Take a row of identical atoms with one orbital each and half the states filled: the simplest one-dimensional metal. Now raise the energy of every second site slightly and lower the others. The cell, of length $a$, now holds two sites a distance $a/2$ apart, and a gap $E_g$ opens at $k=\pi/a$. Light would reveal this gap as an energy, the threshold for absorption. The ground state also contains it, as a length.

The quantity plotted is $\langle g\rangle$, where $g$ measures how fast the filled state changes with $k$ and the brackets average over the Brillouin zone. In one dimension, $\langle g\rangle$ is also the mean-square spread of the most compact orbitals that can be built from the filled band. The model has independent electrons, hopping $t$ between neighbouring sites and round parameter values; results are per spin direction.

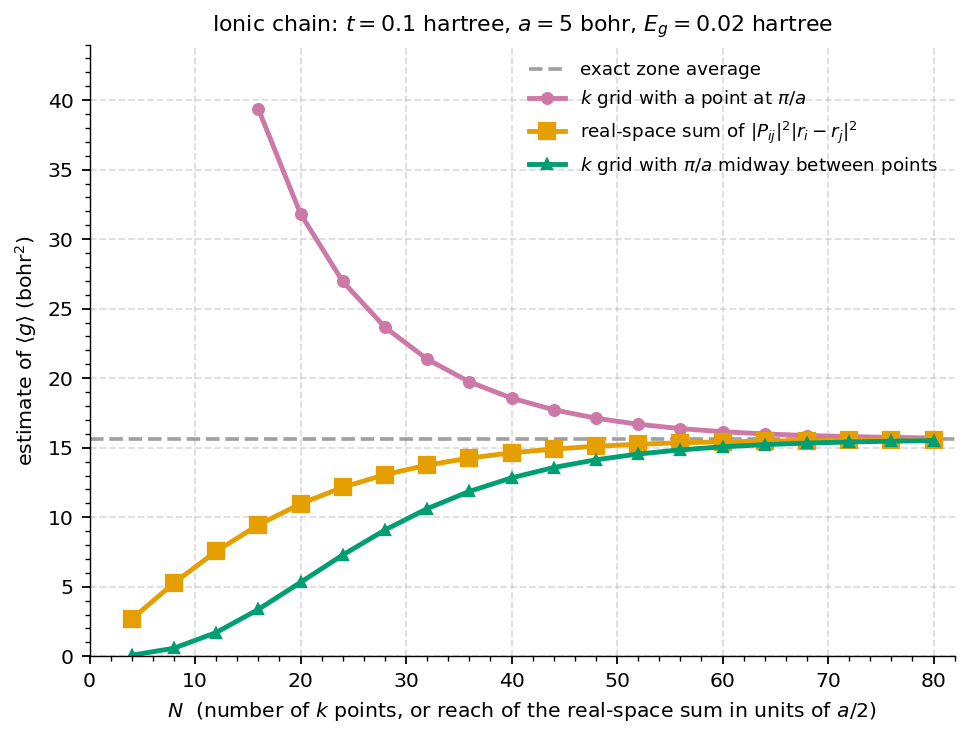

**What carries over from the metal**

Start with the orange squares. They add up $|P_{ij}|^2|r_i-r_j|^2$ out to a chosen distance, where $P_{ij}$ is the ground state's amplitude linking sites $i$ and $j$. In the metal, sites $q$ steps apart have $|P_{ij}|=1/(\pi q)$ for odd $q$ and zero for even $q$. Squaring gives $1/q^2$, which the squared distance cancels exactly. Every odd separation therefore contributes the same amount, and the sum climbs in a straight line, by $a^2/4\pi^2\approx0.63$ bohr² per step on average.

The first orange squares follow nearly this line. At short range, the insulator's electrons are linked much as they are in the metal.

**What changes**

In the metal the climb would never end. Here it bends over and settles on the dashed line, because the gap makes $P_{ij}$ die off exponentially at large distance. The place where it bends measures the gap.

Lay a ruler from the origin through the first two orange squares and extend it to the dashed line. It arrives near $N=24$, which is a distance $L\approx24\times2.5=60$ bohr.

To turn $L$ into an energy, use the small-gap result $\langle g\rangle\approx av/8E_g$. Here $v=ta=0.5$ is the slope of the metal's band where the gap opens, in atomic units with $\hbar=1$. The metallic line rises by $a/2\pi^2$ per bohr of distance, so it reaches this height at

$$L\approx\frac{\pi^2}{4}\,\frac{v}{E_g}\quad\Rightarrow\quad E_g\approx\frac{2.47\times0.5}{60}\approx0.021\ \text{hartree}.$$

The figure's title gives the actual gap. A ruler laid on a real-space sum has found it to within about 5%.

**The same gap, seen from $k$ space**

In the metal, the filled state switches abruptly at $k=\pi/a$ and is constant elsewhere. The gap smooths this switch into a narrow peak of $g$, with height $(v/E_g)^2$ and a width proportional to $E_g/v$.

The pink grid has a point exactly on the peak. When the grid is coarse, its other points contribute almost nothing, so the average is close to the peak height divided by $N$. Read the leftmost pink point, multiply by its $N$ and take the square root: you should get about 25 bohr for $v/E_g$. Then $E_g\approx0.5/25=0.02$ hartree, this time without using any distance between sites.

The teal grid straddles the peak, and its first point lies almost on the axis. For the metal it would stay at zero however many points were used, while the orange sum grew without limit. With a gap, all three curves can meet, once the grids resolve the peak and the sum reaches past the bend.

**Two lengths in one ground state**

Take the square root of the dashed line's height. The typical width of the compact orbital is only about 4 bohr, less than one cell, although the ruler gave $L\approx60$ bohr. The orbital has most of its weight close to home and a thin, metal-like tail reaching far out. That is why, for small gaps, halving $E_g$ doubles the reach $L$ but widens the orbital only by a factor of $\sqrt2$.